# The charge of a shifted Dirac sea

Massless Dirac fermions of charge $e$ live on a ring of length $2\pi\ell$ with antiperiodic boundary conditions ($\hbar=c=1$). From $t=0$, when they are in the vacuum, a prescribed uniform field $E$ acts on them, with $eE=0.8/\ell^2$ and vector potential $A=-Et$. Panel (a) follows the kinetic momenta $k-eA$. Panel (b) compares the total axial charge, defined by point splitting with a Wilson line, with the number of levels that have crossed zero, counted for both chiralities.

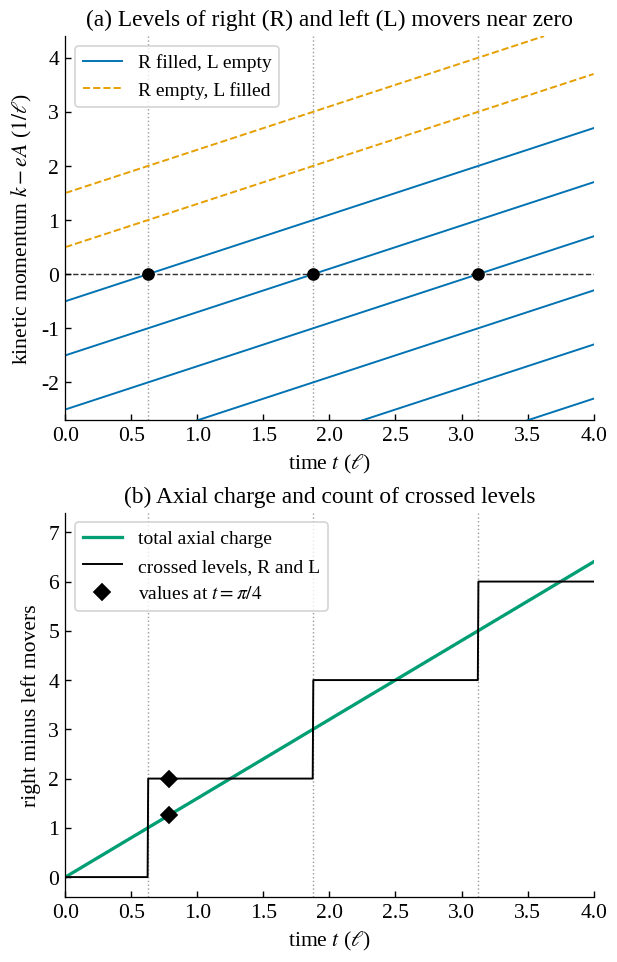

## Exercise

Call the line minus the staircase in (b) $Q_{\rm sea}$. Let $u/\ell$ be the distance in (a) from zero down to the nearest level below it, so that $0<u<1$ between crossings.

1. Using both panels, find $Q_{\rm sea}$ as a function of $u$.
2. Derive this function from the point-split sum over the sea.
3. What happens to the total axial charge when a level passes through a black dot?

## Solution

**1.** Start at the first dotted line. Just before it, a blue level lies immediately below zero, so $u\to0$; in (b) the line is at 1 and the staircase at 0, so $Q_{\rm sea}\to+1$. Just after it, the nearest level below zero is one full spacing down, so $u\to1$; the staircase has risen to 2, and $Q_{\rm sea}\to-1$. Between crossings, the levels and the charge are both linear in time, so $Q_{\rm sea}$ is linear in $u$:

$$Q_{\rm sea}=1-2u .$$

As a check, follow the next meeting of line and staircase up into (a). The levels there lie symmetrically about zero, as they did at $t=0$, so $u=\tfrac12$ and $Q_{\rm sea}=0$.

**2.** The Wilson line puts the kinetic momentum into the exponent. For a separation $\varepsilon\ell$, the right-moving sea, filled below zero, gives

$$\sum_{n\ge0}e^{i(n+u)\varepsilon}=\frac{i}{\varepsilon}+\tfrac12-u+O(\varepsilon).$$

The left-moving sea is filled above zero, starting at $(1-u)/\ell$:

$$\sum_{n\ge0}e^{-i(n+1-u)\varepsilon}=-\frac{i}{\varepsilon}+u-\tfrac12+O(\varepsilon).$$

Averaging over $\pm\varepsilon$ removes the poles. Right minus left leaves $1-2u$, as read from the figure.

**3.** Nothing happens to the total. The count gains 2, one for a filled right-moving level that leaves its sea and one for an empty left-moving level that becomes a hole in the other. At the same instant $Q_{\rm sea}$ falls from $+1$ to $-1$. The jump belongs to the bookkeeping, which divides the charge at zero kinetic momentum.

Between the dots, the whole rise of the line comes from the sea. Without the Wilson line, the exponent would hold the canonical momentum $k$, which stays fixed in this gauge, and the line in (b) would lie flat at zero.